Limits and scaling of the averaged harmonic-balance preconditioner

1. The iteration and its dimensionless groups

A Newton step of harmonic balance at a node with constant capacitance C ≥ 0 requires the periodic solution of

C dv/dt + g(t)v = i(t).

Here v is the voltage correction, i the current residual and g the differential conductance along the present waveform. We take g real and continuous, with period 2π/ω and mean g₀ > 0. The averaged preconditioner keeps g₀ on the left, so that each sweep solves

C dv⁽ᵏ⁺¹⁾/dt + g₀v⁽ᵏ⁺¹⁾ = i − (g − g₀)v⁽ᵏ⁾.

Subtracting the solution removes i and leaves an equation for the error ε. Divide by g₀, set θ = ωt, and project onto the harmonics exp(jnθ) with |n| ≤ N, where j² = −1 and N ≥ 1. Three dimensionless quantities remain: the susceptance ratio x = ωC/g₀, the modulation u(θ) = g/g₀ − 1, and N. The error obeys

ε⁽ᵏ⁺¹⁾ = Mε⁽ᵏ⁾,  M = −DU,  Dₙ = 1/(1 + jnx),  Uₙₘ = uₙ₋ₘ,  (1)

where uₙ are the Fourier coefficients of u. Because D is diagonal, the solve decouples into one division per harmonic. Because u has zero mean, U₀₀ = 0.

2. The basic bound

Measure the error by its root-mean-square (rms) value, which by Parseval's theorem is the length of its coefficient vector. Multiplication by u enlarges this by at most max|u|. Projection cannot enlarge it, and neither can D, since |Dₙ| ≤ 1. Hence

‖ε⁽ᵏ⁺¹⁾‖ ≤ q‖ε⁽ᵏ⁾‖,  q = max|g − g₀|/g₀.  (2)

The condition q < 1 means 0 < g < 2g₀ throughout the period. For strictly positive g, a peak below twice the mean thus suffices at every x and N. If g touches zero, q is at least 1, and covering that case takes a sharper bound.

3. Small and large capacitance

Introduce the diagonal matrix W with entries wₙ = (1 + n²x²)^(−1/4), and the weighted norm ‖W⁻¹ε‖. This lies between the rms error and (1 + N²x²)^(1/4) times it. Since D is W² times a diagonal matrix of phases, the worst one-sweep factor in the weighted norm is ‖WUW‖.

Put s = w₁. Let S be diagonal with 1 at n = 0 and s elsewhere, and let J be diagonal with 1 at n = 0 and −1 elsewhere. No entry of W exceeds that of S, so ‖WUW‖ ≤ ‖SUS‖. Comparing entries, with U₀₀ = 0, gives

SUS = s[(1 + s)U − (1 − s)JUJ]/2.

Both U and JUJ have norm at most q, so ‖SUS‖ ≤ sq. Each sweep therefore multiplies the weighted error by at most

κ = q(1 + x²)^(−1/4).  (3)

For C > 0 we have κ < 1 even at q = 1. A nonnegative conductance with a peak below twice its mean is then sufficient, even if it touches zero.

Binomial expansion gives the two regimes:

x ≪ 1:  κ = q[1 − x²/4 + …],
x ≫ 1:  κ = (q/√x)[1 − 1/(4x²) + …].

Their leading terms cross at x = 1. The exponent at large x cannot be improved in this norm: ‖WUW‖ is at least the length of its n = 0 column, √(Σ|uₙ|²wₙ²), which also falls as 1/√x whenever u has a nonzero harmonic with 1 ≤ |n| ≤ N.

For q > 1, convergence is guaranteed when x exceeds

x* = √(q⁴ − 1).  (4)

Just above q = 1 this is 2√(q − 1)[1 + 3(q − 1)/4 + …]. For large q it is q² − 1/(2q²) + ….

4. Few and many harmonics

The iteration converges from every start when the spectral radius ρ of M, its largest eigenvalue modulus, is below 1.

First take x = 0, so that M = −U, and let u = q cos θ. Then U is tridiagonal with off-diagonal entries q/2. Its eigenvectors are sine waves vanishing at n = ±(N + 1), which gives

ρ = q cos[π/(2N + 2)] = q[1 − π²/(8(N + 1)²) + …].

The bound (2) is thus approached as N grows.

Now take x > 0 with no truncation. An eigenvalue λ ≠ 0 would need a periodic solution of

x dε/dθ + (1 + u/λ)ε = 0.

Since u has zero mean, integration over one period gives ε(2π) = ε(0)exp(−2π/x), whatever λ is. Periodicity forces ε = 0, so no such eigenvalue exists. The operator M is compact because Dₙ → 0, and the nonzero spectrum of a compact operator consists of eigenvalues. Hence ρ = 0. The truncated matrices converge to M in norm, so their spectral radii tend to zero as N → ∞.

The limits x → 0 and N → ∞ therefore do not commute. At finite N, the effect of the capacitance is bounded by means of

max|Dₙ − 1| = Nx/√(1 + N²x²).

For Nx ≪ 1, M lies within qNx of its capacitance-free form. At Nx = 1 the susceptance at the highest harmonic equals g₀. With C > 0, enough harmonics give eventual convergence at any q. The condition κ < 1 gives more: a smaller weighted error after every sweep, for every N.

5. Weak and strong drive of a bipolar stage

Consider the base node of a model SiGe amplifier. We assume a constant capacitance C, a constant current gain β, and a collector current proportional to exp(V/Vₜ), where Vₜ is the thermal voltage. The base–emitter voltage V is prescribed as a bias plus V₁ cos θ, and the bias holds the mean collector current at Ic. With a = V₁/Vₜ,

g = g₀ exp(a cos θ)/I₀(a),  g₀ = Ic/(βVₜ),

where Iₙ denotes a modified Bessel function and I₀(a) is the mean of exp(a cos θ). Since cosh a ≥ I₀(a), the peak lies farther from the mean than the trough does, and

q = exp(a)/I₀(a) − 1.  (5)

For weak drive, dividing the power series gives

q = a + a²/4 − a³/12 + ….

For strong drive, Laplace's method about θ = 0 gives I₀(a) = exp(a)[1 + 1/(8a) + …]/√(2πa), so

q = √(2πa)[1 − 1/(8a) + …] − 1.

Equation (4) then becomes x* = 2πa − 2√(2πa) + …, so the sufficient susceptance grows linearly with drive at leading order.

The ratio I₀(a)/exp(a) is the mean of exp[a(cos θ − 1)], which decreases with a. Thus q rises monotonically and crosses 1 once, at a = 0.877.

The fundamental collector current is 2Ic I₁(a)/I₀(a). Dividing by its small-signal value Ic·a gives the relative gain

2I₁(a)/(aI₀(a)) = 1 − a²/8 + ….

This is down by 1 dB at a = 1.01, where q = 1.16. The guarantee (2) therefore ends 1.2 dB in drive below the compression point. At compression, (4) requires x > 0.890. These values are independent of Ic, β and C.

6. Numbers at the compression point

Take a temperature of 300 K and assumed values Ic = 2 mA, β = 200 and C = 100 fF. The model then has V₁ = 26.1 mV and g₀ = 0.387 mS. The crossover x = 1 lies at f₀ = g₀/(2πC) = 0.616 GHz. Convergence is guaranteed for every N above x*f₀ = 0.548 GHz, a frequency that scales as Ic/(βVₜC).

The table compares κ with ‖WUW‖, found by diagonalisation for N = 7 with uₙ = Iₙ(a)/I₀(a) for n ≠ 0. The last column is the number of sweeps that (3) guarantees will reduce the weighted error by 6 decades.

f (GHz) | x | κ | ‖WUW‖ | sweeps
0.1 | 0.162 | 1.15 | 1.04 | no guarantee
1 | 1.62 | 0.838 | 0.565 | 78
10 | 16.2 | 0.287 | 0.168 | 12

For this N, Nx = 1 lies at 87.9 MHz. At x = 0, diagonalisation gives ρ = 1.12, which exceeds 1. Eigenvalues vary continuously with x, so the iteration diverges from a generic start at sufficiently low frequency.

The bound (3) and the length of the n = 0 column enclose ‖WUW‖ from above and below, as the plot against frequency shows at the compression point, with q = 1.16, f₀ = 0.616 GHz and N = 7. At low frequency κ and ‖WUW‖ level off at 1.16 and 1.12; κ falls through 1 at 0.548 GHz, and ‖WUW‖ does so earlier. Well above f₀ all three curves fall as 1/√f, so κ has the right exponent, although ‖WUW‖ lies much closer to the lower bound.

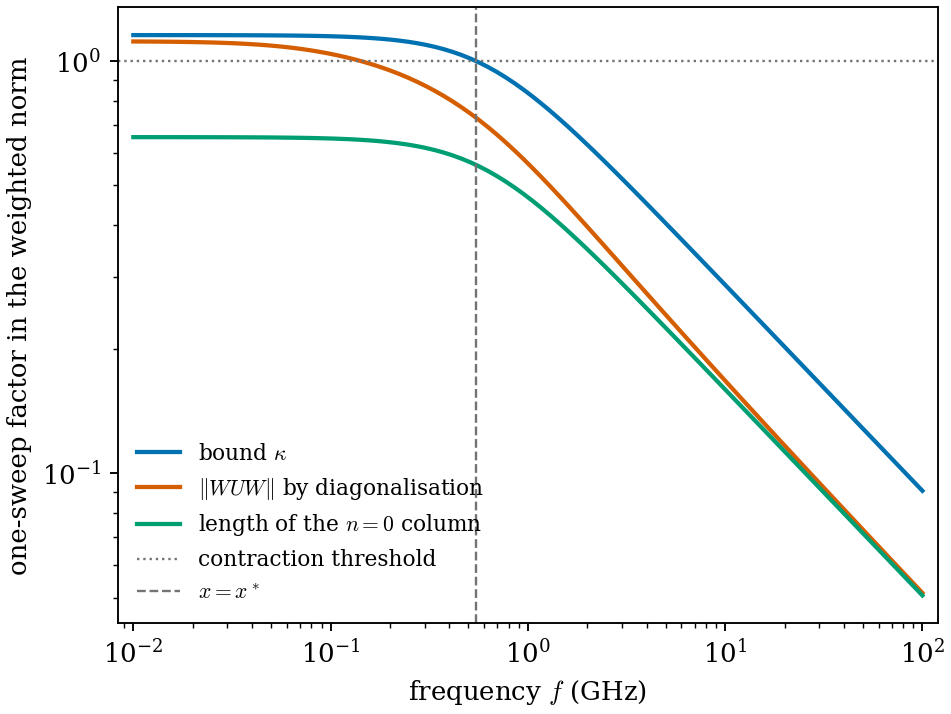

Finally, add a constant source conductance Gs at the node while keeping the same base waveform. It raises the mean and leaves the excursions unchanged, so q is multiplied by g₀/(g₀ + Gs), with g₀ the transistor's own mean conductance. At compression, any Gs above (q − 1)g₀ = 0.0607 mS restores convergence at every frequency. An assumed Gs = 20 mS lowers the rms contraction bound to 0.0220.